# Does a grazing mirror with very many bounces still transmit light?

**Question.** I want to turn 13.5 nm light through 40° with a metal-coated nested-shell collector. I can split the turn into more reflections, each at a shallower angle. Each reflection then loses less, but there are more of them. Does the transmission go to zero, to one, or to something in between? And how close to that limit do two reflections per shell come?

---

**Answer.** It tends to a value between zero and one, fixed by the total turning angle and the coating's optical constants. The six problems below derive that value and apply it to a model collector.

**Conventions.** Fields vary as $e^{-i\omega t}$. The coating is smooth, nonmagnetic and thick enough to count as a half-space, with relative permittivity

$$\varepsilon = 1-2\delta+2i\beta,\qquad \delta>0,\ \beta>0 .$$

This defines $\delta$ and $\beta$; to first order in them the refractive index is $1-\delta+i\beta$. Further,

$$q=\sqrt{\varepsilon-1}=\sqrt{-2\delta+2i\beta},\qquad \operatorname{Re}q>0,\ \operatorname{Im}q>0 .$$

The grazing angle $\theta$ is measured from the surface. "s" means electric field perpendicular to the plane of incidence, "p" means electric field in that plane. Light arrives from vacuum, and each bounce is treated as a plane-wave reflection from a locally flat surface.

## Problem 1: one reflection

*Write the s-polarized reflection amplitude as a single exponential.*

**Solution.** In units of the vacuum wavenumber, the normal wavevector component is $\sin\theta$ outside and

$$w=\sqrt{\varepsilon-\cos^2\theta}=\sqrt{\sin^2\theta+q^2}$$

inside, with $\operatorname{Im}w>0$ so that the wave decays into the coating. Fresnel's formula is

$$r_s=\frac{\sin\theta-w}{\sin\theta+w}.$$

Set $\sin\theta=q\sinh u$ with $u=\operatorname{arcsinh}(\sin\theta/q)$ on the principal branch. Then $w=\pm q\cosh u$, and the sign must be found.

- The argument of $1/q^2$ lies between $-\pi$ and $-\pi/2$. Hence $1+\sin^2\theta/q^2$ is in the lower half-plane, and its principal root $\cosh u$ has an argument between $-\pi/2$ and $0$.
- The argument of $q$ lies between $\pi/4$ and $\pi/2$, so that of $q\cosh u$ lies between $-\pi/4$ and $\pi/2$.
- Since $\operatorname{Im}w^2=2\beta>0$, the two roots of $w^2$ lie in the first and third quadrants. Thus $q\cosh u$ is the root in the first quadrant, which is $w$.

Therefore

$$r_s=\frac{\sinh u-\cosh u}{\sinh u+\cosh u}=-e^{-2u},\qquad R_s=|r_s|^2=\exp\!\left[-4\operatorname{Re}\operatorname{arcsinh}\frac{\sin\theta}{q}\right].$$

## Problem 2: the loss at a shallow angle

*Expand the exponent for small $\theta$ and find the loss per reflection.*

**Solution.** Insert $\sin\theta=\theta-\theta^3/6+\dots$ into $\operatorname{arcsinh}x=x-x^3/6+\dots$:

$$u=\frac{\theta}{q}-\frac{\theta^3}{6}\left(\frac1q+\frac1{q^3}\right)+O(\theta^5).$$

To first order in $\theta$,

$$1-R_s=4\theta\operatorname{Re}\frac1q+O(\theta^2).$$

The loss per reflection vanishes in proportion to the grazing angle.

## Problem 3: very many reflections

*Turn the beam by a fixed total angle $\Phi$ in one plane, using $N$ equal reflections in the same sense. Find the transmission as $N\to\infty$.*

**Solution.** One reflection turns the beam by $2\theta$, so $\theta=\Phi/(2N)$. The transmission is the product of $N$ equal reflectivities:

$$T_{s,N}=R_s^N=\exp\!\left[-4N\operatorname{Re}\operatorname{arcsinh}\frac{\sin(\Phi/2N)}{q}\right].$$

With the expansion from Problem 2,

$$\ln T_{s,N}=-2\Phi\operatorname{Re}\frac1q+\frac{\Phi^3}{12N^2}\operatorname{Re}\left(\frac1q+\frac1{q^3}\right)+O(N^{-4}).$$

Hence

$$\boxed{T_{s,\infty}=\exp\!\left[-2\Phi\operatorname{Re}\frac1q\right]}$$

The number of reflections grows as $1/\theta$ while the loss of each falls as $\theta$, so their product stays finite.

## Problem 4: the limit in terms of δ and β

*Express $\operatorname{Re}(1/q)$ through $\delta$ and $\beta$, then take $\beta\ll\delta$.*

**Solution.** Let $q=a+ib$ and $\rho=\sqrt{\delta^2+\beta^2}$. The real part and the modulus of $q^2$ give $a^2-b^2=-2\delta$ and $a^2+b^2=2\rho$, so $a^2=\rho-\delta$. Thus

$$\operatorname{Re}\frac1q=\frac{a}{a^2+b^2}=\frac{\sqrt{\rho-\delta}}{2\rho}.$$

For $\beta\ll\delta$, $\rho-\delta\approx\beta^2/(2\delta)$ and $\rho\approx\delta$. This gives

$$\operatorname{Re}\frac1q\approx\frac{\beta}{(2\delta)^{3/2}},\qquad T_{s,\infty}\approx\exp\!\left[-\frac{2\Phi\beta}{(2\delta)^{3/2}}\right].$$

In this regime the exponent is linear in the absorption $\beta$, and a larger $\delta$ reduces it.

## Problem 5: the other polarization

*Repeat the limit for p-polarized light.*

**Solution.** Up to a sign convention that does not affect the reflectivity,

$$r_p=\frac{\varepsilon\sin\theta-w}{\varepsilon\sin\theta+w}=-1+\frac{2\varepsilon\theta}{q}+O(\theta^2).$$

So $R_p=1-4\theta\operatorname{Re}(\varepsilon/q)+O(\theta^2)$. Since $\varepsilon=1+q^2$, we have $\varepsilon/q=1/q+q$, and the argument of Problem 3 gives

$$T_{p,\infty}=\exp\!\left[-2\Phi\left(\operatorname{Re}\frac1q+\operatorname{Re}q\right)\right].$$

Because $\operatorname{Re}q>0$, this is smaller than $T_{s,\infty}$.

## Problem 6: the nested-shell collector

*A shell turns 13.5 nm light from a point source on its axis by 40°. Find the limiting transmission for unpolarized light and compare it with a small number of reflections.*

**Solution.** The coating is a model metal with assumed constants $\delta=$ 0.12 and $\beta=$ 0.03 at this wavelength. The results below belong to this model.

The shell is rotationally symmetric, so a ray from the axis stays in one plane containing the axis. The s and p directions are then the same at every bounce, and the two polarizations do not mix. Unpolarized light carries equal power in both, so its transmission is the mean of $T_s$ and $T_p$.

The turning angle is $\Phi=$ 0.698 rad. Problem 4 gives $\operatorname{Re}(1/q)=$ 0.246, and the real part of $q$ is 0.0608. The limits follow:

- s-polarized: $T_{s,\infty}=$ 0.710
- p-polarized: $T_{p,\infty}=$ 0.652
- unpolarized: 0.681

The weak-absorption formula gives 0.700 for s-polarized light. Here $\beta/\delta=$ 0.250, and that formula overstates the loss.

For finite $N$, use $T_{s,N}$ from Problem 3 and $T_{p,N}=|r_p|^{2N}$ with the full $r_p$ from Problem 5, both at $\theta=\Phi/(2N)$:

| Reflections $N$ | Grazing angle (degrees) | s | p | Unpolarized |
|---|---|---|---|---|
| 1 | 20 | 0.634 | 0.558 | 0.596 |
| 2 | 10 | 0.695 | 0.634 | 0.665 |
| 4 | 5 | 0.706 | 0.648 | 0.677 |
| 8 | 2.50 | 0.709 | 0.651 | 0.680 |
| $\infty$ | 0 | 0.710 | 0.652 | 0.681 |

Each transmission column rises from top to bottom. For s-polarized light at large $N$, the correction in Problem 3 shows why: $\operatorname{Re}(1/q+1/q^3)=$ −2.67 is negative, so the limit is approached from below, with a gap that shrinks as $1/N^2$.

The single-reflection curve drops far below the others at large turning angles, while the curve for four reflections stays close to the limit. Plotted is the unpolarized transmission against the total turning angle $\Phi$ for $N=1$, 2, 4 and $N\to\infty$, with $\delta=$ 0.12 and $\beta=$ 0.03 held fixed. The vertical line marks the collector's 40°.

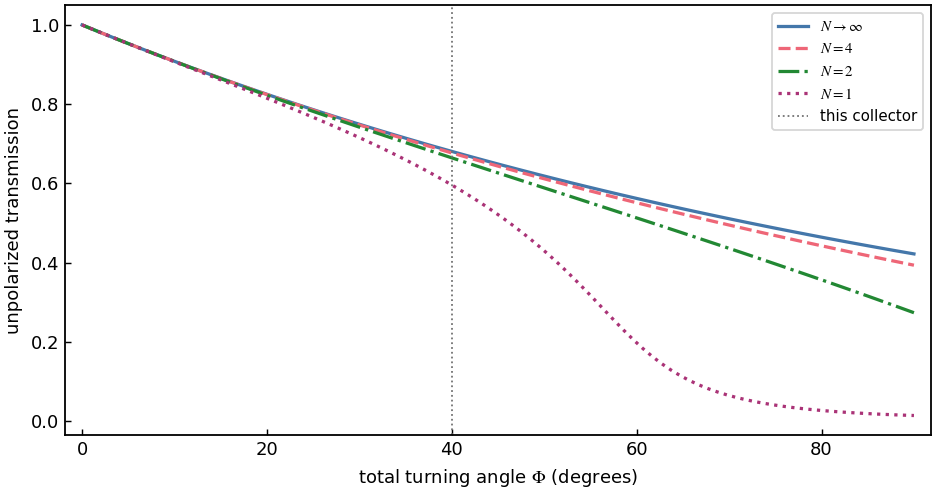

**For your collector:** in this model, two equal reflections per shell transmit 97.6 % of what infinitely many would. The limiting transmission for unpolarized light is 68.1 %.